# Smooth continuation of depletion capacitance into forward bias

## 1. Result and conventions

A depletion capacitance that follows a power law of the bias diverges at the junction potential. Replacing the power law by its tangent above a chosen bias gives a capacitance that is finite at every finite forward voltage, with continuous value and slope.

Conventions:

- $V$ is the junction voltage, p side minus n side. Forward bias is $V>0$. For the base-emitter junction of an npn transistor, $V=V_{BE}$, taken at the junction itself, inside any series resistance.
- $V_J>0$ is the potential barrier across the junction at $V=0$.
- $C_{J0}>0$ is the depletion capacitance at $V=0$.
- $M$ is the grading exponent, $0<M<1$.
- $F$ is the dimensionless model parameter usually written FC, with $0<F<1$. The switching voltage is $V_F=FV_J$.
- $C=dQ/dV$ is the small-signal depletion capacitance. $Q$ is the change of depletion charge on the p side, counted from zero bias, so $Q(0)=0$.
- Charge of injected minority carriers belongs to a separate diffusion term and is not part of $Q$.

The result to be derived is, for $V\ge FV_J$,

$$C(V)=C_{J0}(1-F)^{-1-M}\left[1-F(1+M)+M\frac{V}{V_J}\right].$$

## 2. The power law from electrostatics

**Premises.**

1. The junction is one-dimensional, with area $A$.
2. One side is doped so heavily that its share of the potential drop is set to zero. The other side occupies $x>0$.
3. The net doping of the lighter side is $N(x)=Bx^m$, with $B>0$ and $m>-1$.
4. For $0<x<W$ the mobile charge is set to zero. For $x>W$ the material is neutral and free of field.
5. The permittivity $\varepsilon$ is uniform in the depleted layer.
6. The potential drop across the layer is $\psi=V_J-V$, with $\psi>0$.

**Potential drop.** Take the lighter side as n-type. Its space charge density is $+qN$. Gauss's law with zero field at $W$ gives

$$E(x)=-\frac{q}{\varepsilon}\int_x^W N(x')\,dx'.$$

The potential at $W$ exceeds that at $0$ by

$$\psi=-\int_0^W E\,dx=\frac{q}{\varepsilon}\int_0^W dx\int_x^W N(x')\,dx'.$$

Exchange the order of integration. For fixed $x'$, the variable $x$ runs from $0$ to $x'$, which contributes a factor $x'$:

$$\psi=\frac{q}{\varepsilon}\int_0^W x'N(x')\,dx'=\frac{qB}{\varepsilon}\,\frac{W^{m+2}}{m+2}.$$

For a p-type lighter side, the charge, field and potential difference all change sign. The relation between the positive quantities $\psi$ and $W$ is the same.

**Capacitance.** The magnitude of the charge on either side is

$$Q_d=qA\int_0^W N\,dx=qAB\,\frac{W^{m+1}}{m+1}.$$

Overall neutrality makes the p-side charge $-Q_d$, whichever side is the lighter one. Since $d\psi=-dV$,

$$C=\frac{d(-Q_d)}{dV}=\frac{dQ_d}{d\psi}=\frac{dQ_d/dW}{d\psi/dW}=\frac{qABW^m}{qBW^{m+1}/\varepsilon}=\frac{\varepsilon A}{W}.$$

The potential relation gives $W\propto\psi^{1/(m+2)}$. Divide $C(V)$ by its value at $V=0$, where $\psi=V_J$:

$$\frac{C(V)}{C_{J0}}=\frac{W(0)}{W(V)}=\left(\frac{V_J-V}{V_J}\right)^{-1/(m+2)}.$$

With $M=1/(m+2)$ this is

$$C_p(V)=C_{J0}\left(1-\frac{V}{V_J}\right)^{-M},\qquad V<V_J.$$

The premise $m>-1$ gives $m+2>1$, hence $0<M<1$.

**Singularity.** As $V\to V_J$ from below, $W\to0$ and $C_p\to\infty$. For $V>V_J$ the potential relation would require a negative $W^{m+2}$, which no width $W\ge0$ supplies. The electrostatic model therefore gives no capacitance there. A circuit model that accepts every forward voltage needs an additional rule.

## 3. The continuation as a tangent

**Premises of the continuation.**

1. For $V\le V_F$, $C=C_p$.
2. For $V\ge V_F$, $C$ is an affine function of $V$.
3. $C$ and $dC/dV$ are continuous at $V_F$.

These premises define a compact model. They are not a solution of the electrostatic problem above $V_F$.

**Step 1: value at the joint.** Put $V=FV_J$ into the power law:

$$C_F\equiv C_p(V_F)=C_{J0}(1-F)^{-M}.$$

**Step 2: slope at the joint.** The chain rule gives

$$\frac{dC_p}{dV}=C_{J0}(-M)\left(1-\frac{V}{V_J}\right)^{-M-1}\left(-\frac1{V_J}\right)=\frac{MC_{J0}}{V_J}\left(1-\frac{V}{V_J}\right)^{-M-1}.$$

At $V_F$ the slope is

$$b=\frac{MC_{J0}}{V_J}(1-F)^{-M-1}.$$

**Step 3: the affine function.** An affine function has two coefficients. Its value and slope at one point fix both:

$$C(V)=C_F+b(V-FV_J).$$

**Step 4: common factor.** Write $(1-F)^{-M}=(1-F)^{-1-M}(1-F)$. Then

$$C(V)=C_{J0}(1-F)^{-1-M}\left[(1-F)+M\left(\frac{V}{V_J}-F\right)\right].$$

Collecting the terms in $F$ gives

$$\boxed{C(V)=C_{J0}(1-F)^{-1-M}\left[1-F(1+M)+M\frac{V}{V_J}\right],\quad V\ge FV_J.}$$

## 4. A scaled form

Measure the voltage from the joint, in units of the remaining distance to $V_J$:

$$u=\frac{V-V_F}{V_J-V_F}=\frac{V/V_J-F}{1-F}.$$

The joint is $u=0$ and the junction potential is $u=1$. From $V/V_J=F+(1-F)u$,

$$1-\frac{V}{V_J}=(1-F)(1-u).$$

The power law becomes

$$C_p=C_F(1-u)^{-M},\qquad u<1.$$

In the bracket of the continuation, insert the same substitution:

$$1-F(1+M)+M[F+(1-F)u]=(1-F)(1+Mu).$$

Hence

$$C=C_F(1+Mu),\qquad u\ge0.$$

This form shows three properties.

- **Finite value at $V_J$.** Setting $u=1$ gives $C(V_J)=(1+M)C_F$.
- **Positive capacitance.** For $u\ge0$, both $C_F$ and $1+Mu$ are positive.
- **Role of $F<1$.** $C(V_J)=(1+M)C_{J0}(1-F)^{-M}$ grows without bound as $F\to1$. The singularity is removed for each fixed $F<1$ and returns in that limit.

**Order of smoothness.** The second derivative of the power law at the joint is

$$C_p''(V_F)=\frac{M(1+M)C_F}{(V_J-V_F)^2}>0,$$

while the affine part has second derivative zero. So $C$ and $C'$ are continuous at $V_F$, and $C''$ jumps.

## 5. Comparison with the power law

Taylor's theorem with integral remainder, applied to $(1-u)^{-M}$ at $u=0$, gives for $0<u<1$

$$(1-u)^{-M}-(1+Mu)=M(1+M)\int_0^u(u-s)(1-s)^{-M-2}\,ds.$$

The integrand is positive for $0<s<u$. Therefore

$$C(V)<C_p(V),\qquad V_F<V<V_J.$$

**Dependence on $F$.** Hold $V$, $C_{J0}$, $V_J$ and $M$ fixed, with $V>V_F$. Set $v=V/V_J$ and $f(v)=(1-v)^{-M}$. The continuation is

$$\frac{C}{C_{J0}}=f(F)+f'(F)(v-F).$$

Differentiate with respect to $F$. The terms $f'(F)$ and $-f'(F)$ cancel:

$$\frac{1}{C_{J0}}\frac{\partial C}{\partial F}=f''(F)(v-F)=M(1+M)(1-F)^{-M-2}(v-F).$$

This is positive for $F<v$. Raising $F$ raises the capacitance at every fixed voltage in the extended region. For $v<1$, the value reaches the power law when $F$ reaches $v$.

## 6. The charge function

A transient calculation uses the charge whose derivative is $C$.

**Below the joint.** Integrate the power law from zero bias:

$$Q(V)=C_{J0}\int_0^V\left(1-\frac{V'}{V_J}\right)^{-M}dV'=\frac{C_{J0}V_J}{1-M}\left[1-\left(1-\frac{V}{V_J}\right)^{1-M}\right].$$

Denote its value at $V_F$ by

$$Q_F=\frac{C_{J0}V_J}{1-M}\left[1-(1-F)^{1-M}\right].$$

**Above the joint.** Use $dV=(V_J-V_F)\,du$ and integrate $C_F(1+Mu)$:

$$Q(V)=Q_F+C_F(V_J-V_F)\left(u+\frac{M}{2}u^2\right).$$

The constant $Q_F$ makes $Q$ continuous. Since $Q'=C$ and $Q''=C'$, the first two derivatives of $Q$ are continuous as well. Since $C>0$, $Q$ increases with $V$ and each charge belongs to one voltage.

**Charge removed by the continuation.** Let $Q_p$ be the integral of the power law from $0$ to $V$. For $0\le u<1$,

$$Q_p-Q=C_F(V_J-V_F)\left[\frac{1-(1-u)^{1-M}}{1-M}-u-\frac{M}{2}u^2\right].$$

As $u\to1$, the first term tends to $1/(1-M)$ because $1-M>0$. The bracket tends to

$$\frac1{1-M}-1-\frac M2=\frac{M}{1-M}-\frac M2=\frac{M(1+M)}{2(1-M)}.$$

The power law thus has an infinite capacitance at $V_J$ but a finite charge. The continuation removes the infinite derivative and changes the charge by a finite amount.

**Effect on a time step.** Backward Euler with step $\tau$ sets the capacitive current to

$$i_{n+1}=\frac{Q(V_{n+1})-Q(V_n)}{\tau},\qquad \frac{\partial i_{n+1}}{\partial V_{n+1}}=\frac{C(V_{n+1})}{\tau}.$$

The derivative is the entry that Newton's method needs. With the power law it diverges as $V_{n+1}\to V_J$ from below. With the continuation it is finite and has a continuous first derivative across $V_F$.

## 7. Consequence for parameter extraction

Suppose $F$ is fixed and error-free readings of the model are taken above $V_F$. They lie on a line $C=a+bV$, where

$$a=C_{J0}(1-F)^{-1-M}[1-F(1+M)],\qquad b=\frac{MC_{J0}}{V_J}(1-F)^{-1-M}.$$

Take the case $a>0$, which means $F(1+M)<1$.

**The line alone is insufficient.** Two numbers $a,b$ are available for three unknowns. Choose another exponent $M'$ with $0<M'<1$ and $F(1+M')<1$, and set

$$K'=\frac{a}{1-F(1+M')},\qquad V_J'=\frac{M'K'}{b},\qquad C_{J0}'=K'(1-F)^{1+M'}.$$

Substitution returns the same $a$ and $b$. For a finite set of readings strictly above $FV_J$, an $M'$ close enough to $M$ keeps $FV_J'$ below all of them, because $V_J'$ depends continuously on $M'$. The two parameter sets then agree at every reading.

**A zero-bias reading completes the set.** Since $0<V_F$, the reading at $V=0$ is $C_{J0}$. The ratio

$$h(M)=\frac{a}{C_{J0}}=(1-F)^{-1-M}[1-F(1+M)]$$

then contains one unknown. Its logarithmic derivative is

$$\frac{h'(M)}{h(M)}=-\ln(1-F)-\frac{F}{1-F(1+M)}.$$

For $F>0$,

$$-\ln(1-F)=\int_0^F\frac{dt}{1-t}<\frac{F}{1-F}<\frac{F}{1-F(1+M)}.$$

So $h'(M)<0$, and the ratio fixes a single $M$. The slope then gives

$$V_J=\frac{MC_{J0}}{b}(1-F)^{-1-M}.$$

## 8. Numerical illustration: SiGe base-emitter junction

Consider a model SiGe base-emitter junction at a forward bias of 0.8 V. The assumed parameters are $C_{J0}=$ 10 fF, $V_J=$ 0.9 V, $M=$ 0.4 and $F=$ 0.5. The results belong to this model junction.

**Region.** The switching voltage is $V_F=FV_J=$ 0.450 V. The bias lies above $V_F$ and below $V_J$, so the affine branch applies while the power law is still finite. The scaled voltage is $u=$ 0.778.

**Capacitance.** At the joint, $C_F=$ 13.2 fF. The bracket in the boxed result is

$$1-F(1+M)+M\frac{V}{V_J}=0.656,$$

and its prefactor $C_{J0}(1-F)^{-1-M}$ is 26.4 fF. Their product is the capacitance at the stated bias.

The junction voltage $V$ runs from zero bias to just below $V_J$ in the plot, with $C_{J0}=$ 10 fF, $V_J=$ 0.9 V, $M=$ 0.4 and $F=$ 0.5 held fixed. The two curves coincide up to $V_F$. Above it the continuation follows the tangent, while the power law rises ever more steeply towards its divergence at $V_J$.

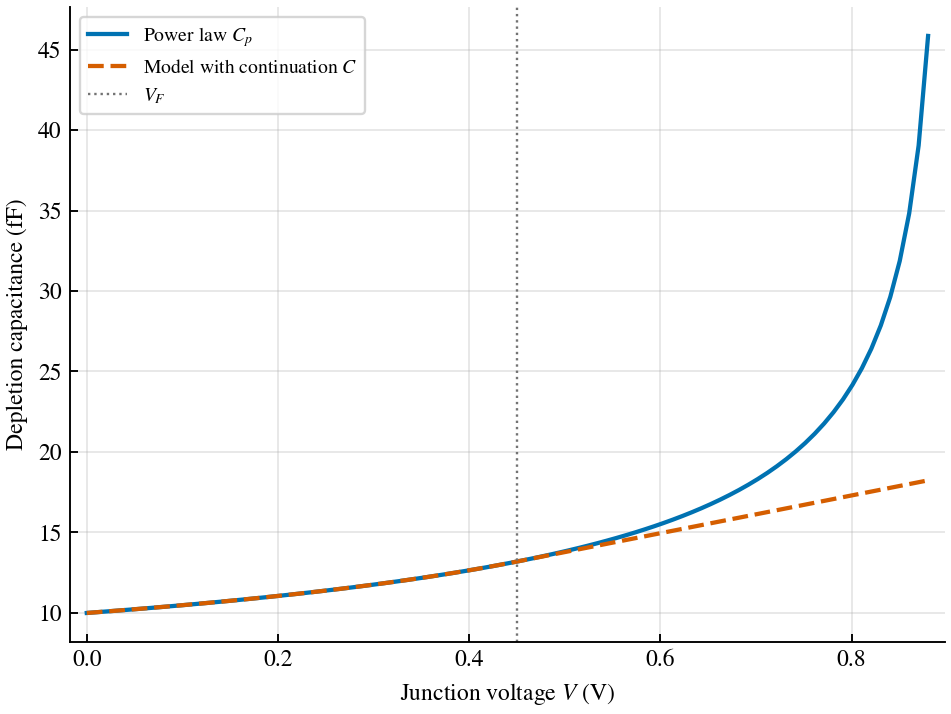

| Quantity | Value |
|---|---|
| Continuation, $C(V)$ | 17.3 fF |
| Power law, $C_p(V)$ | 24.1 fF |
| Ratio $C/C_p$ | 0.718 |
| Slope of the continuation, $b$ | 11.7 fF/V |
| Continuation at $V_J$ | 18.5 fF |

**Charge.** The power-law section up to $V_F$ contributes $Q_F=$ 5.10 fC. Adding the affine section gives $Q(V)=$ 10.4 fC. The mean capacitance over the swing from zero bias is $Q/V=$ 13.1 fF. Integrating the power law over the same swing gives 11.0 fC, which exceeds the charge of the continuation by 0.546 fC.

At 0.8 V the model junction therefore has a depletion capacitance of **17.3 fF**.